\section{Intrinsic RC bandwidth of a lateral depletion shifter}

\subsection{Geometry, conventions and result}

A silicon rib of height $h=$ 220 nm stands between two slabs of thickness 90 nm. A vertical plane inside the rib separates its p-doped side from its n-doped side. The coordinate $x$ runs across the junction from p to n, and $z$ runs along the waveguide. A reverse bias $V$, positive at the n contact, holds a depletion region of width $W$ open across the full rib height. Outside it, the current crosses neutral sections in series: on each side, the remaining part of the rib and then the slab. Section $i$ has length $d_i$ along $x$, thickness $t_i$, majority-carrier density $N_i$ and mobility $\mu_i$. The elementary charge is $e$, and $\varepsilon_s$ is the static permittivity of silicon.

Currents are counted per unit length of waveguide and written $I'$, in A/m. The access resistance is correspondingly a resistance multiplied by a length,
\begin{equation}
R'=\sum_i \frac{d_i}{e\mu_i N_i t_i},
\label{eq:Rprime}
\end{equation}
with the unit $\Omega\,$m. The sum covers the neutral sections on both sides of the junction.

The source applies $V_0+v_s(t)$ with a small $v_s$, equal at every $z$ and free of source resistance. The bandwidth $f_{3\mathrm{dB}}$ is the frequency at which the squared amplitude of the local phase shift per unit length has fallen to half its low-frequency value, at fixed drive amplitude. Because the response is defined at one cross-section, the transit time of the light does not enter. The result is
\begin{equation}
f_{3\mathrm{dB}}=\frac{W}{2\pi\varepsilon_s h R'} ,
\label{eq:result}
\end{equation}
with $W$ and $R'$ taken at the bias $V_0$.

The optical quantity follows the junction charge. Let the depletion edges lie at $x=-x_p$ and $x=x_n$, and let $q$ be the small change of depleted charge per unit junction area. The edges then move by
\begin{equation}
\delta x_p=\frac{q}{eN_A},\qquad \delta x_n=\frac{q}{eN_D},
\label{eq:edges}
\end{equation}
where $N_A$ and $N_D$ are the acceptor and donor densities at the edges. To first order the change of the propagation constant is $a_p\,\delta x_p+a_n\,\delta x_n$, with coefficients fixed by the optical mode and by the carrier contribution to the refractive index. If the index follows the carriers without delay, the phase shift per unit length is proportional to $q$. Both derivations therefore seek the frequency response of $q$.

\subsection{First derivation: continuity of the alternating current}

This route works with fields at one angular frequency $\omega$. Small quantities are real parts of complex amplitudes multiplied by $\mathrm{e}^{\mathrm{i}\omega t}$.

\paragraph{Depletion region.} The dopant ions are fixed, so the space charge changes at the two edges and nowhere between them. By Gauss's law the change of field, of magnitude $E$, is uniform between the edges, and
\begin{equation}
q=\varepsilon_s E .
\label{eq:gauss}
\end{equation}
The static field vanishes at both edges, so their displacement changes the integral of the field in second order. The first-order change of the junction voltage is
\begin{equation}
v_j=EW .
\label{eq:vj}
\end{equation}
No mobile carriers are present between the edges. The current there is the displacement current through an area $h$ per unit length,
\begin{equation}
I'=\mathrm{i}\omega\varepsilon_s hE=\mathrm{i}\omega\,\frac{\varepsilon_s h}{W}\,v_j .
\label{eq:disp}
\end{equation}

\paragraph{Neutral sections.} The total current is continuous, so the same $I'$ passes through every section. With conduction alone, the field in section $i$ is $I'/(e\mu_iN_it_i)$, and its voltage drop is this field multiplied by $d_i$. Summing over the sections gives $R'I'$.

\paragraph{Closing the path.} The drops add up to the source voltage:
\begin{equation}
v_s=v_j+R'I'=v_j\left(1+\mathrm{i}\omega\,\frac{\varepsilon_s hR'}{W}\right).
\label{eq:loop}
\end{equation}
By \eqref{eq:gauss} and \eqref{eq:vj}, $q=\varepsilon_s v_j/W$. Hence
\begin{equation}
\left|\frac{q(\omega)}{q(0)}\right|^2=\frac{1}{1+(\omega\varepsilon_s hR'/W)^2}.
\label{eq:lorentz}
\end{equation}
The right side equals $\tfrac12$ when $\omega\varepsilon_s hR'/W=1$. Setting $\omega=2\pi f_{3\mathrm{dB}}$ gives \eqref{eq:result}.

\paragraph{Length.} A device of length $L$ has the capacitance $\varepsilon_s hL/W$ and the series resistance $R'/L$. Their product is independent of $L$. A source resistance $R_s$ carries the whole current $I'L$ and adds the drop $R_sLI'$ to \eqref{eq:loop}. This replaces $R'$ by $R'+R_sL$, so that
\begin{equation}
f_s=\frac{W}{2\pi\varepsilon_s h\,(R'+R_sL)} ,
\label{eq:source}
\end{equation}
which falls with length for every $R_s>0$.

\subsection{Second derivation: energy balance of the moving edges}

This route works in time. It uses neither an impedance nor a capacitance, and it obtains the equation of motion of the depletion charge from energy. The doping is uniform on each side and changes abruptly at $x=0$.

\paragraph{Stored energy.} Let $Q$ be the depleted charge per unit junction area, so that $x_p=Q/(eN_A)$ and $x_n=Q/(eN_D)$. With
\begin{equation}
\frac1{N_r}=\frac1{N_A}+\frac1{N_D},\qquad W=x_p+x_n=\frac{Q}{eN_r},
\label{eq:Nr}
\end{equation}
the field magnitude rises linearly from zero at each edge to $Q/\varepsilon_s$ at $x=0$. The mean square of a linear ramp from zero is one third of its squared maximum. The field energy per unit length is therefore
\begin{equation}
U=h\,\frac{\varepsilon_s}{2}\,\frac{Q^2}{\varepsilon_s^2}\,\frac{W}{3}
=\frac{hQ^3}{6\varepsilon_s eN_r}.
\label{eq:U}
\end{equation}

\paragraph{Supplied energy.} When $Q$ grows at the rate $\dot Q$, electrons leave through the n contact and holes leave through the p contact. The current per unit length is $I'=h\dot Q$, and the source delivers the power $Vh\dot Q$. Each electron taken from the n side ends by filling a hole on the p side. Measured from the local electrostatic energy, its chemical potential is higher on the n side by $eV_{bi}$, where $V_{bi}$ is the built-in voltage. At constant temperature the transfer thus releases free energy at the rate $V_{bi}h\dot Q$.

\paragraph{Dissipated energy.} In section $i$ the current density is $I'/t_i$. The Joule heat per unit volume is $(I'/t_i)^2/(e\mu_iN_i)$, and the volume per unit length is $d_it_i$. Summing over the sections gives the heat rate
\begin{equation}
P=I'^2\sum_i\frac{d_i}{e\mu_iN_it_i}=R'h^2\dot Q^2 .
\label{eq:joule}
\end{equation}

\paragraph{Equation of motion.} The balance $(V+V_{bi})h\dot Q=\dot U+P$, with $\dot U=hQ^2\dot Q/(2\varepsilon_s eN_r)$, can be divided by $h\dot Q$ wherever $\dot Q\neq0$. It extends by continuity to isolated instants at which $\dot Q=0$:
\begin{equation}
V+V_{bi}=\frac{Q^2}{2\varepsilon_s eN_r}+R'(Q)\,h\dot Q .
\label{eq:motion}
\end{equation}
The resistance depends on $Q$ because the neutral parts of the rib shorten as the edges move outward. In the steady state $\dot Q=0$, and \eqref{eq:motion} with \eqref{eq:Nr} gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon_s(V_0+V_{bi})}{eN_r}} .
\label{eq:W}
\end{equation}

\paragraph{Small motion.} Put $V=V_0+v_s$ and $Q=Q_0+q$, where $Q_0=eN_rW$. The change of $R'$ multiplies $\dot Q=\dot q$, which is itself small, so it drops out at first order. What remains is
\begin{equation}
v_s=\frac{W}{\varepsilon_s}\,q+hR'\dot q,
\qquad\text{or}\qquad
\tau\dot q+q=\frac{\varepsilon_s}{W}\,v_s,\quad \tau=\frac{\varepsilon_s hR'}{W}.
\label{eq:relax}
\end{equation}
After a small voltage step the charge approaches its new value as $1-\mathrm{e}^{-t/\tau}$. The derivative of this step response is the impulse response $\mathrm{e}^{-t/\tau}/\tau$. For a drive $v_s=v_1\cos\omega t$ that has been applied for a time long compared with $\tau$, superposition gives
\begin{equation}
q(t)=\frac{\varepsilon_sv_1}{W}\int_0^\infty\frac{\mathrm{e}^{-s/\tau}}{\tau}\cos\omega(t-s)\,\mathrm{d}s
=\frac{\varepsilon_sv_1}{W}\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.
\label{eq:conv}
\end{equation}
The numerator has the amplitude $\sqrt{1+\omega^2\tau^2}$, so the squared amplitude of $q$ is reduced by the factor $1/(1+\omega^2\tau^2)$. It is halved at $\omega=1/\tau$, which is again \eqref{eq:result}. Every term of the energy balance refers to unit length, and $L$ does not appear.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The depletion edges are sharp, the region between them holds no mobile carriers, and field lines outside the rib cross-section are left out.
\item Each neutral section carries a uniform current density. The spreading of current at the step from rib to slab and the resistance of the contacts are left out.
\item The neutral sections carry conduction current alone, and their carriers respond without delay.
\item The drive is small, equal at every $z$ and free of source resistance.
\end{itemize}

The first route adds linearity at a single frequency. It does not need uniform doping: \eqref{eq:gauss}--\eqref{eq:disp} use the distance between the edges and the vanishing static field there, whatever the dopant profile between them.

The second route adds uniform doping on each side with an abrupt change at the junction, constant temperature, and a constant difference of chemical potential between the neutral sides. In return it gives the bias dependence \eqref{eq:W} and the equation of motion \eqref{eq:motion}, which holds before the drive is taken to be small.

The premise of pure conduction can be removed within the first route. If displacement current also flows in the neutral sections, $e\mu_iN_i$ is replaced by $e\mu_iN_i+\mathrm{i}\omega\varepsilon_s$, and \eqref{eq:loop} becomes
\begin{equation}
\frac{v_s}{v_j}=1+\mathrm{i}\omega\,\frac{\varepsilon_sh}{W}\sum_i\frac{d_i}{(e\mu_iN_i+\mathrm{i}\omega\varepsilon_s)\,t_i}.
\label{eq:full}
\end{equation}
Let $E_i$ be the alternating field in the neutral rib section $i$ next to a depletion edge. Continuity of the current gives $(e\mu_iN_i+\mathrm{i}\omega\varepsilon_s)E_i=\mathrm{i}\omega\varepsilon_sE$. This field enters Gauss's law at the edge, so \eqref{eq:gauss} is replaced by
\begin{equation}
q_i=\varepsilon_s(E-E_i)=\frac{\varepsilon_sv_j}{W}\,\frac{1}{1+\mathrm{i}\omega\varepsilon_s/(e\mu_iN_i)} ,
\label{eq:edgecharge}
\end{equation}
and each edge moves by \eqref{eq:edges} with its own $q_i$ in place of $q$.

\subsection{Evaluation for a model shifter}

The static dielectric constant of silicon is taken as 11.7 (compiled value at 300 K, Ioffe Institute). The following parameters of the model are assumed:
\begin{center}
\begin{tabular}{ll}
rib width, junction at its centre & 500 nm\\
slab length on each side & 400 nm\\
acceptor density $N_A$ & 5 × 10¹⁷ cm$^{-3}$\\
donor density $N_D$ & 3 × 10¹⁷ cm$^{-3}$\\
hole mobility on the p side & 200 cm$^2$/(V\,s)\\
electron mobility on the n side & 500 cm$^2$/(V\,s)\\
built-in voltage $V_{bi}$ & 0.9 V
\end{tabular}
\end{center}
The outer end of each slab is an equipotential contact. The carrier densities equal the dopant densities, and each slab is doped like the adjoining half of the rib.

At a reverse bias of 2 V, \eqref{eq:W} gives $W=$ 141 nm, with $x_p=$ 53.0 nm and $x_n=$ 88.4 nm. Both edges lie inside the rib. The neutral rib sections then have lengths equal to half the rib width minus $x_p$ or $x_n$. The p side contributes 3.33 $\Omega\,$mm to $R'$ and the n side 2.15 $\Omega\,$mm, so that $R'=$ 5.49 $\Omega\,$mm. The capacitance per unit length is 0.161 pF/mm, the relaxation time is $\tau=$ 0.884 ps, and
\begin{equation}
f_{3\mathrm{dB}}=\text{180 GHz}.
\end{equation}
With displacement current in the neutral sections, \eqref{eq:full} and \eqref{eq:edgecharge} give the frequency at which the squared amplitude of an edge's motion is halved: 169.0 GHz for the p-side edge and 169.5 GHz for the n-side edge. Both are lower than $f_{3\mathrm{dB}}$.

At zero applied bias the same model has $W=$ 78.8 nm and a bandwidth of 97.8 GHz. Reverse bias raises the bandwidth in two ways: it widens the depletion region, and it shortens the neutral rib sections and so lowers $R'$.

These two contributions to the rise of the bandwidth are separated in the plot of \eqref{eq:result} against reverse bias, with the dimensions, doping and mobilities of the model shifter held fixed. One curve includes both effects, while the other keeps $R'$ at its zero-bias value of 5.63 $\Omega\,$mm, so that only $W$ changes. The curves stay close together, which shows that most of the rise comes from the widening of the depletion region.

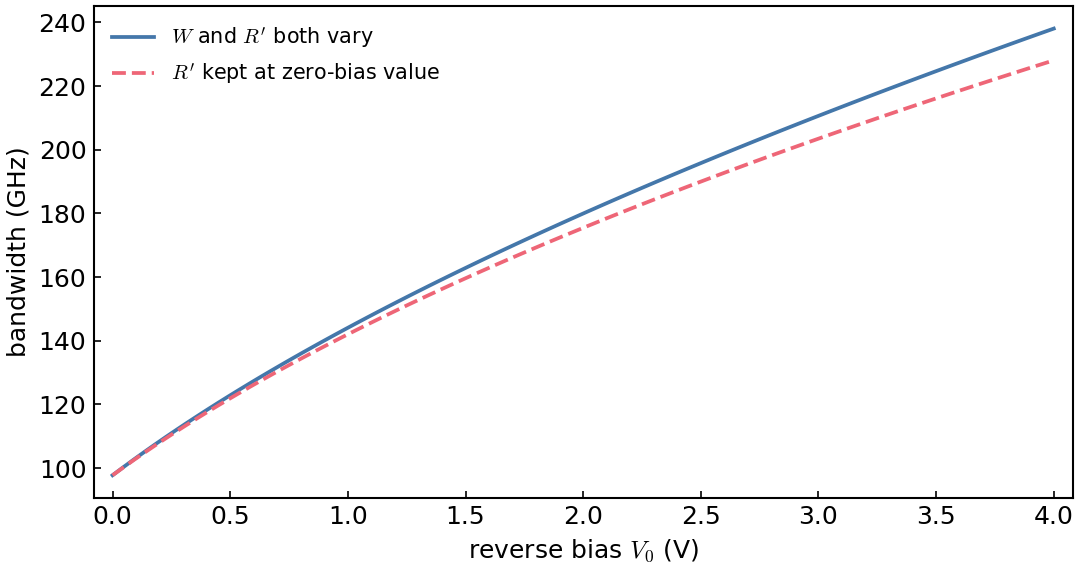

For a device of length 1 mm driven uniformly from a source of resistance 50 $\Omega$, \eqref{eq:source} gives 17.8 GHz at the bias of 2 V. In this case $R_sL$ exceeds $R'$, and the source resistance sets the larger part of the time constant.